\section*{Solution key: lifetime of an air bubble in a delivery line of isopropyl alcohol}

\textbf{Premises.} A spherical bubble of initial radius $R_0$ rests in unbounded liquid at constant temperature $T$. The liquid is saturated at ambient pressure $p_0$. Air counts as one ideal gas with diffusivity $D$ and molar solubility per pressure $H$ (Henry's law). Surface tension $\gamma$ is constant, solvent vapour is left out, and diffusion is quasi-steady. $R_g$ is the molar gas constant.

\textbf{(a) Lifetime [4 marks].} The gas pressure is $p_0+2\gamma/R$, so the bubble holds
\begin{equation}
n=\frac{4\pi}{3R_gT}\left(p_0R^3+2\gamma R^2\right).
\end{equation}
The concentration is $H(p_0+2\gamma/R)$ at the surface and $Hp_0$ far away. The steady profile, whose excess falls as $1/r$, gives
\begin{equation}
\frac{dn}{dt}=-4\pi RD\,\frac{2\gamma H}{R}=-8\pi DH\gamma .
\end{equation}
The radius cancels, so the loss rate is constant. Dividing the initial content by it gives
\begin{equation}
t=\frac{R_0^2\,(p_0R_0+2\gamma)}{6DHR_gT\gamma}.
\end{equation}

\textbf{(b) Dimensional analysis [2 marks].} The seven quantities $t,R_0,p_0,\gamma,D,H,R_gT$ involve four dimensions (length, mass, time, amount), which leaves three groups: $Dt/R_0^2$, $\Lambda=HR_gT$ and $\rho=p_0R_0/(2\gamma)$. In these,
\begin{equation}
\frac{Dt}{R_0^2}=\frac{1+\rho}{3\Lambda}.
\end{equation}

\textbf{(c) Regimes and corrections [5 marks].} Factoring out the larger term gives
\begin{align}
\rho\ll1:\quad t&=t_s(1+\rho), & t_s&=\frac{R_0^2}{3D\Lambda},\\
\rho\gg1:\quad t&=t_l\left(1+\frac1\rho\right), & t_l&=\frac{p_0R_0^3}{6D\Lambda\gamma}.
\end{align}
Each series ends after its first correction, and $t=t_s+t_l$. With the other parameters fixed:
\begin{itemize}
\item $R_0$: $t$ grows as $R_0^2$ when small and as $R_0^3$ when large.
\item $p_0$: $t$ tends to $t_s$ when small and grows as $p_0$ when large, with the liquid saturated anew at each $p_0$.
\item $\gamma$: $t$ diverges as $1/\gamma$ when small, since the driving excess pressure vanishes. It tends to $t_s$ when large, since content and loss rate then both grow as $\gamma$.
\item $D$, $H$, $T$: $t$ varies as the inverse first power throughout, without correction or crossover.
\end{itemize}

\textbf{(d) Crossovers [2 marks].} The terms are equal at $\rho=1$, that is, at
\begin{equation}
R_c=\frac{2\gamma}{p_0},\qquad p_c=\frac{2\gamma}{R_0},\qquad \gamma_c=\frac{p_0R_0}{2}.
\end{equation}
The local exponent
\begin{equation}
\frac{d\ln t}{d\ln R_0}=\frac{2+3\rho}{1+\rho}
\end{equation}
is there $5/2$. Using $t_s$ alone misses the fraction $\rho/(1+\rho)$ of $t$; using $t_l$ alone misses $1/(1+\rho)$. Either loss stays within one tenth for $R_0\le R_c/9$ or $R_0\ge 9R_c$, respectively.

\textbf{(e) Numbers [2 marks].} The model line is at 300 K and 100 kPa. Assumed parameters are $\gamma=$ 0.02 N/m, $D=$ 3 × 10⁻⁹ m$^2$/s and $H=$ 6 × 10⁻⁵ mol/(m$^3$ Pa). They give $\Lambda=$ 0.150 and $R_c=$ 400 nm; the one-tenth bounds are 44.4 nm and 3600 nm.

\begin{center}
\begin{tabular}{rrrrr}
$R_0$ (nm) & $\rho$ & $t_s$ (ms) & $t_l$ (ms) & $t$ (ms)\\
\hline
40 & 0.100 & 0.00119 & 1.19 × 10⁻⁴ & 0.00131\\
400 & 1 & 0.119 & 0.119 & 0.238\\
4000 & 10 & 11.9 & 119 & 131
\end{tabular}
\end{center}

In this model the first bubble lies in the small regime, the second at the crossover and the third in the large regime.

$R_0$ is varied in the figure, which shows $t$, $t_s$ and $t_l$ at fixed $T=$ 300 K, $p_0=$ 100 kPa, $\gamma=$ 0.02 N/m, $D=$ 3 × 10⁻⁹ m$^2$/s and $H=$ 6 × 10⁻⁵ mol/(m$^3$ Pa). The lifetime $t$ follows $t_s$ at small radii and the steeper $t_l$ at large radii. At $R_c=$ 400 nm the two limiting curves cross, and $t$ is twice their common value.

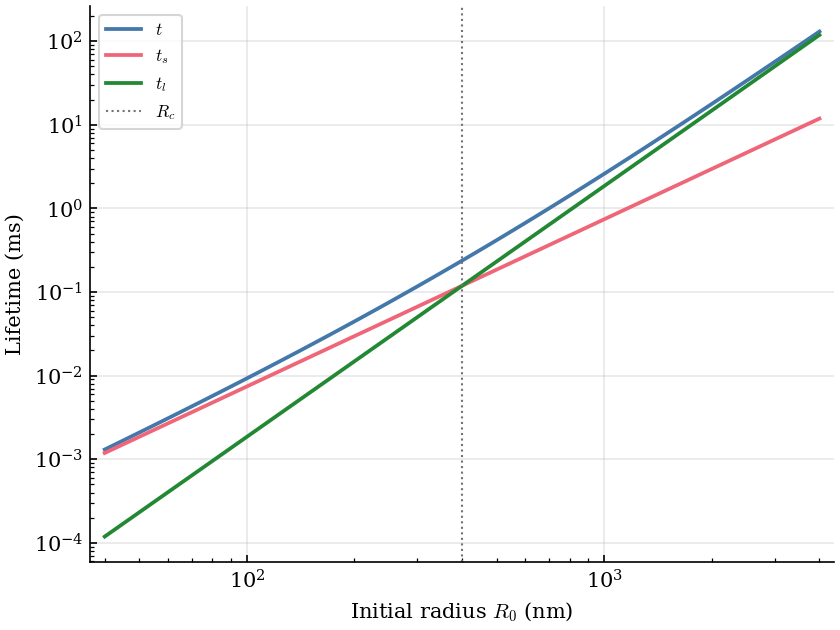

